# Inductive coupling above a return plane: comments for wires at $d=h$

**The result.** Two thin parallel wires run at height $h$ above a perfectly conducting plane, a lateral distance $d$ apart. Their mutual inductance per length is

$$M=\frac{\mu_0}{4\pi}\ln\!\left(1+\frac{4h^2}{d^2}\right)\;\longrightarrow\;\frac{\mu_0h^2}{\pi d^2}\qquad(d\gg h).$$

Premises: the wire radius is small against $h$ and $d$, the insulator is non-magnetic, the length $\ell$ is large against $h$ and $d$, and the current $I$ is the same all along the first wire and returns in the plane. The second wire is joined to the plane at one end and open at the other. The inductive part of its noise is considered, with magnitude $V=M\ell\,|dI/dt|$.

**Comment 1: why an image current?** Let $y$ be the height above the plane, $x$ the lateral coordinate, and let $I$ flow along $+z$ at $(0,h)$. The changing field does not enter the plane, so $B_y=0$ at $y=0$. A current $-I$ at $(0,-h)$ achieves this, since each point of the plane is equally far from both currents. Above the plane the field then follows from

$$A_z=\frac{\mu_0I}{4\pi}\ln\frac{x^2+(y+h)^2}{x^2+(y-h)^2},\qquad B_x=\frac{\partial A_z}{\partial y},\quad B_y=-\frac{\partial A_z}{\partial x}.$$

**Comment 2: which flux?** The second loop consists of the second wire and the plane below it. The flux per length crosses the strip $x=d$, $0<y<h$:

$$\int_0^h B_x(d,y)\,dy=A_z(d,h)-A_z(d,0)=A_z(d,h),$$

because $A_z=0$ on the plane. Division by $I$ gives $M$. The strip ends at the plane, and the image serves to give the field above it.

**Comment 3: where do the two powers of $h$ come from?** For $d\gg h$ the opposite currents, $2h$ apart, leave $B_x\approx\mu_0Ih/(\pi d^2)$ in the strip. One factor $h$ comes from their separation. The strip's height supplies the other.

**Comment 4: what is the power at $d=h$?** Write $u=4h^2/d^2$. The local exponent of decay is

$$n=-\frac{d\ln M}{d\ln d}=\frac{2u}{(1+u)\ln(1+u)}.$$

It tends to 2 as $u\to0$. For every $u>0$ it is below 2, since $\ln(1+u)=\int_0^u dt/(1+t)>u/(1+u)$. At $d=h$, $u=4$ and $n=8/(5\ln5)=$ 0.994. The inverse-square form, used there, would overstate $M$ by the factor $4/\ln5=$ 2.49.

## Question: how does the noise respond?

Start from $d=h=$ 800 nm, with $\ell=$ 1 mm and a linear current ramp of 5 mA in 100 ps. Change one condition at a time and keep the others:

- **(a)** double the spacing $d$;
- **(b)** halve the height $h$;
- **(c)** double the height $h$;
- **(d)** halve the scale of the cross-section, so that $h$ and $d$ shrink together;
- **(e)** double the ramp time;
- **(f)** increase $d$ by 10 %.

### First by reasoning

**(a)** The noise falls. Since $n<2$ throughout, more than one quarter remains.

**(b)** $M$ depends on $h/d$ alone, so the factor is the same as in (a). Lowering the wires brings the opposing image closer and also narrows the second loop.

**(c)** The noise rises. The exponent in $h$ is $+n$, so the factor stays below four.

**(d)** The ratio $h/d$ is unchanged, and so is the noise.

**(e)** $dI/dt$ halves, and the noise halves with it.

**(f)** To first order the noise falls by $n$ times the relative change, which is 9.94 %. The slope

$$\frac{dM}{dd}=-\frac{\mu_0}{4\pi}\,\frac{8h^2}{d(d^2+4h^2)}$$

flattens as $d$ grows, so the full drop is smaller than this estimate.

### Then by calculation

The starting noise is $V_0=\dfrac{\mu_0}{4\pi}\ln5\;\ell\,\dfrac{\Delta I}{t_r}=$ 8.05 mV, where $\Delta I$ is the current step and $t_r$ the ramp time.

| Change | $V/V_0$ | Value | $V$ in mV |
|---|---|---|---|
| (a) $d\to2d$ | $\ln2/\ln5$ | 0.431 | 3.47 |
| (b) $h\to h/2$ | $\ln2/\ln5$ | 0.431 | 3.47 |
| (c) $h\to2h$ | $\ln17/\ln5$ | 1.76 | 14.2 |
| (d) $h,d\to h/2,d/2$ | $1$ | 1 | 8.05 |
| (e) $t_r\to2t_r$ | $1/2$ | 0.500 | 4.02 |
| (f) $d$ up by 10 % | $\ln(1+4h^2/d'^2)/\ln5$ | 0.907 | 7.30 |

In (f), $d'$ is the increased spacing; the drop is 9.29 %, below the first-order estimate.

**Comment 5: when does doubling $d$ give one quarter?** It does so in the limit $h/d\to0$. Starting from $d=$ 10 $h$, doubling the spacing leaves the fraction 0.2537, much nearer to $1/4$ than the 0.431 found from $d=h$.

Relative spacing $d/h$ is varied in the plot of the noise $V$, with $\ell=$ 1 mm and the ramp of 5 mA in 100 ps held fixed. The full result falls less steeply than the inverse-square form and lies well below it at $d=h$; the two curves merge as the spacing grows.

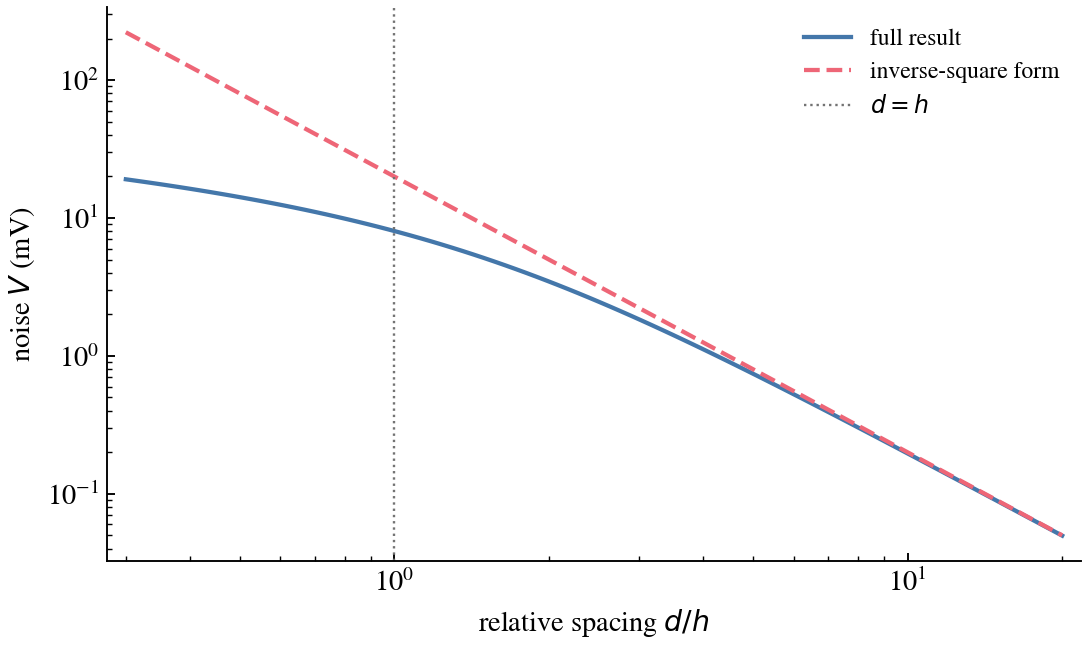

